\section*{Tail of the threshold-shift distribution in a nanosheet pMOS}

\textbf{Problem.} After bias-temperature stress, a model nanosheet pMOS transistor holds $n$ charged traps of one kind, where $n$ is Poisson distributed with mean $N>0$. Each trap raises the magnitude of the threshold voltage by an exponentially distributed step of mean $h$. The steps add, and they are independent of one another and of $n$. Let $Y$ be the total shift in units of $h$, and $Q(y)=P(Y>y)$ the probability that the shift exceeds $x=hy>0$.

Find (a) $Q$ in closed form and (b) its saddle-point approximation. Compare (c) the two results, and (d) the tails of a normal law and of a device with finitely many trap sites. (e) Evaluate them.

\subsection*{(a) Reduction to two counts}

Lay the scaled steps end to end, continuing the sequence beyond the $n$th. Their end points form a Poisson process of unit rate, so the number $m$ of end points in $(0,y]$ is Poisson distributed with mean $y$ and independent of $n$. The event $Y>y$ is the event $m<n$. The model thus reduces to two independent counts.

Define $r=\sqrt{N/y}$ and $z=2\sqrt{Ny}$. The power series of the modified Bessel function $I_k$ gives, for $k\ge0$,
\begin{equation}
P(n-m=k)=e^{-N-y}\sum_{m=0}^{\infty}\frac{N^{m+k}\,y^m}{(m+k)!\,m!}=e^{-N-y}\,r^kI_k(z).
\end{equation}
Summing over $k\ge1$,
\begin{equation}\label{eq:closed}
Q(y)=e^{-N-y}\sum_{k=1}^{\infty}r^kI_k(z).
\end{equation}

\subsection*{(b) Saddle point}

One step has the moment generating function $1/(1-s)$ for $s<1$. Averaging its $n$th power over $n$ gives
\begin{equation}
K(s)=\ln\langle e^{sY}\rangle=\frac{Ns}{1-s},
\end{equation}
so $Y$ has mean $K'(0)=N$ and variance $K''(0)=2N$. Laplace inversion gives
\begin{equation}
Q(y)=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}e^{K(s)-sy}\,\frac{ds}{s},\qquad 0<c<1.
\end{equation}
For $y>N$ the condition $K'(s_0)=y$ has the root $s_0=1-r$ in $(0,1)$, where
\begin{equation}
K(s_0)-s_0y=-(\sqrt y-\sqrt N)^2,\qquad K''(s_0)=\frac{2y^{3/2}}{N^{1/2}}.
\end{equation}
Put $c=s_0$, expand the exponent to second order and replace $1/s$ by $1/s_0$. The Gaussian integral yields the general saddle-point formula and its value for this model:
\begin{equation}\label{eq:sp}
Q_{\rm sp}=\frac{e^{K(s_0)-s_0y}}{s_0\sqrt{2\pi K''(s_0)}}
=\frac{N^{1/4}\,y^{-3/4}\,e^{-(\sqrt y-\sqrt N)^2}}{2\sqrt\pi\,\bigl(1-\sqrt{N/y}\bigr)}.
\end{equation}

\subsection*{(c) Closed form against saddle point}

Write $I_k(z)=b_k\,e^z/\sqrt{2\pi z}$. At fixed $k$ and large $z$,
\begin{equation}
b_k=1-\frac{4k^2-1}{8z}+O(z^{-2}).
\end{equation}
Setting every $b_k=1$ turns \eqref{eq:closed} into a geometric series with the sum
\begin{equation}
\frac{e^{z-N-y}}{\sqrt{2\pi z}}\,\frac{r}{1-r}=Q_{\rm sp}.
\end{equation}
The factor $1/(1-r)$ in \eqref{eq:sp} therefore comes from summing over the excess $k=n-m$. Keeping the $b_k$,
\begin{equation}\label{eq:ratio}
\frac{Q}{Q_{\rm sp}}=\sum_{k=1}^{\infty}(1-r)\,r^{k-1}\,b_k ,
\end{equation}
an average with positive weights of unit sum.

For $z>0$, $I_\nu(z)$ is positive and decreases with the order $\nu\ge0$. Also $I_{1/2}(z)=\sqrt{2/(\pi z)}\,\sinh z$, so $b_{1/2}=1-e^{-2z}<1$. Hence
\begin{equation}\label{eq:bounds}
(1-r)\,b_1<\frac{Q}{Q_{\rm sp}}<b_1<1 .
\end{equation}
Thus $Q_{\rm sp}$ is an upper bound for every $y>N$. As $y\to\infty$ at fixed $N$, $r\to0$ and $b_1\to1$, so $Q/Q_{\rm sp}\to1$: the model reproduces \eqref{eq:sp}, prefactor included.

The weights give $k^2$ the mean $(1+r)/(1-r)^2$. To first order in $1/z$ at fixed $r$,
\begin{equation}\label{eq:first}
\frac{Q}{Q_{\rm sp}}\simeq1-\frac{1}{8z}\left[\frac{4(1+r)}{(1-r)^2}-1\right].
\end{equation}

\subsection*{(d) Normal law and finitely many sites}

The normal law of equal mean and variance has, for $y>N$, the tail
\begin{equation}
Q_{\rm G}=\frac12\,\mathrm{erfc}\,\frac{y-N}{2\sqrt N}\le\frac12\,e^{-(y-N)^2/(4N)}.
\end{equation}
Its exponent obeys
\begin{equation}
\frac{(y-N)^2}{4N}=(\sqrt y-\sqrt N)^2\left(\frac{1+r}{2r}\right)^2 .
\end{equation}
This grows quadratically in $y$, whereas $(\sqrt y-\sqrt N)^2$ grows linearly, so $Q/Q_{\rm G}\to\infty$.

Now take $M>N$ sites, each charged independently with probability $p=N/M$. The count $n$ is binomial, and $P(m<n)$ becomes
\begin{equation}
Q_M=e^{-y}\sum_{n=1}^{M}\binom Mn p^n(1-p)^{M-n}\sum_{m=0}^{n-1}\frac{y^m}{m!}.
\end{equation}
This is $e^{-y}$ times a polynomial of degree $M-1$, so $Q_M/Q_{\rm sp}$ vanishes as $y^{M-1/4}e^{-2\sqrt{Ny}}$. No finite $M$ reproduces \eqref{eq:sp} as $y\to\infty$.

\subsection*{(e) Numbers}

Assume the model parameters $N=10$, $h=1$ mV and, for the finite device, $M=20$. The Poisson model has a mean shift of $10$ mV and a standard deviation of $4.47$ mV.

\begin{center}
\begin{tabular}{cccccc}
\hline
$x$ (mV) & $Q$ & $Q_{\rm sp}$ & $Q/Q_{\rm sp}$ & $Q_{\rm G}$ & $Q_M$\\
\hline
$20$ & $0.0258$ & $0.0326$ & $0.792$ & $0.0127$ & $0.0135$\\
$30$ & $3.92 \times 10^{-4}$ & $4.36 \times 10^{-4}$ & $0.900$ & $3.87 \times 10^{-6}$ & $6.88 \times 10^{-5}$\\
$40$ & $2.68 \times 10^{-6}$ & $2.86 \times 10^{-6}$ & $0.937$ & $9.85 \times 10^{-12}$ & $1.29 \times 10^{-7}$\\
$60$ & $2.84 \times 10^{-11}$ & $2.95 \times 10^{-11}$ & $0.964$ & $2.54 \times 10^{-29}$ & $8.03 \times 10^{-14}$\\
\hline
\end{tabular}
\end{center}

The ratio $Q/Q_{\rm sp}$ rises down the table and stays below one. At $x=40$ mV, where $r=0.500$ and $z=40$, it lies between the bounds $0.495$ and $0.991$ of \eqref{eq:bounds}, and \eqref{eq:first} estimates it as $0.928$. There $Q$ exceeds the normal tail by a factor of $2.7 \times 10^{5}$.

The shift exceeded by a fraction $1 \times 10^{-9}$ of the model devices is $54.1$ mV from \eqref{eq:closed}, $54.1$ mV from \eqref{eq:sp} and $36.8$ mV from the normal law. The saddle point overstates this shift by $0.072$ mV, and the normal law understates it by $17.2$ mV.

The closed form $Q$ is compared with $Q_{\rm sp}$, $Q_M$ and $Q_{\rm G}$ as a function of the shift $x$, for $N=10$, $h=1$ mV and $M=20$. On the logarithmic scale the saddle point lies just above $Q$ and merges with it in the tail, while the finite device and, much faster, the normal law fall away below it. The horizontal line marks the fraction $1 \times 10^{-9}$, which the normal law reaches at $36.8$ mV and the closed form only at $54.1$ mV.

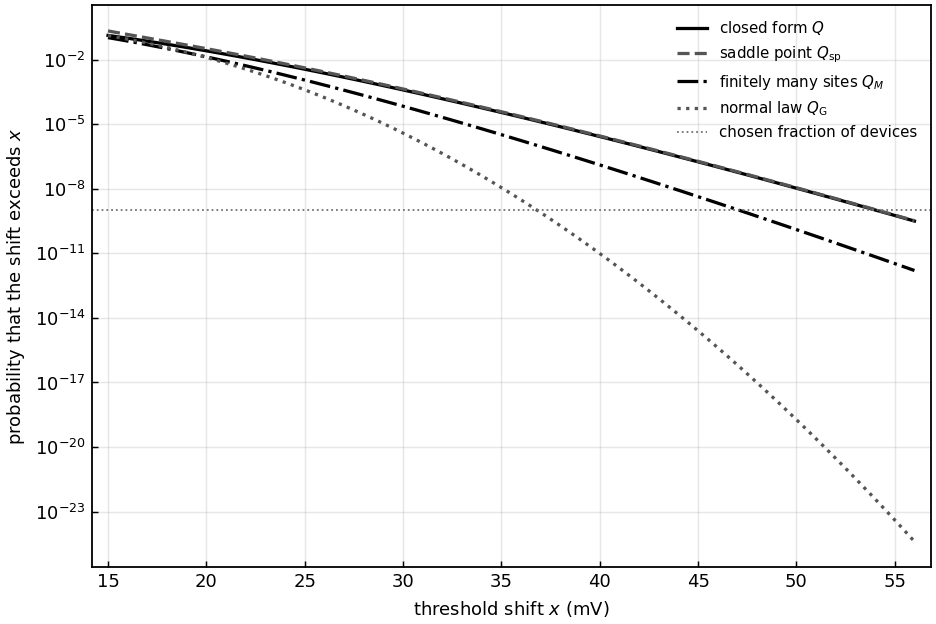

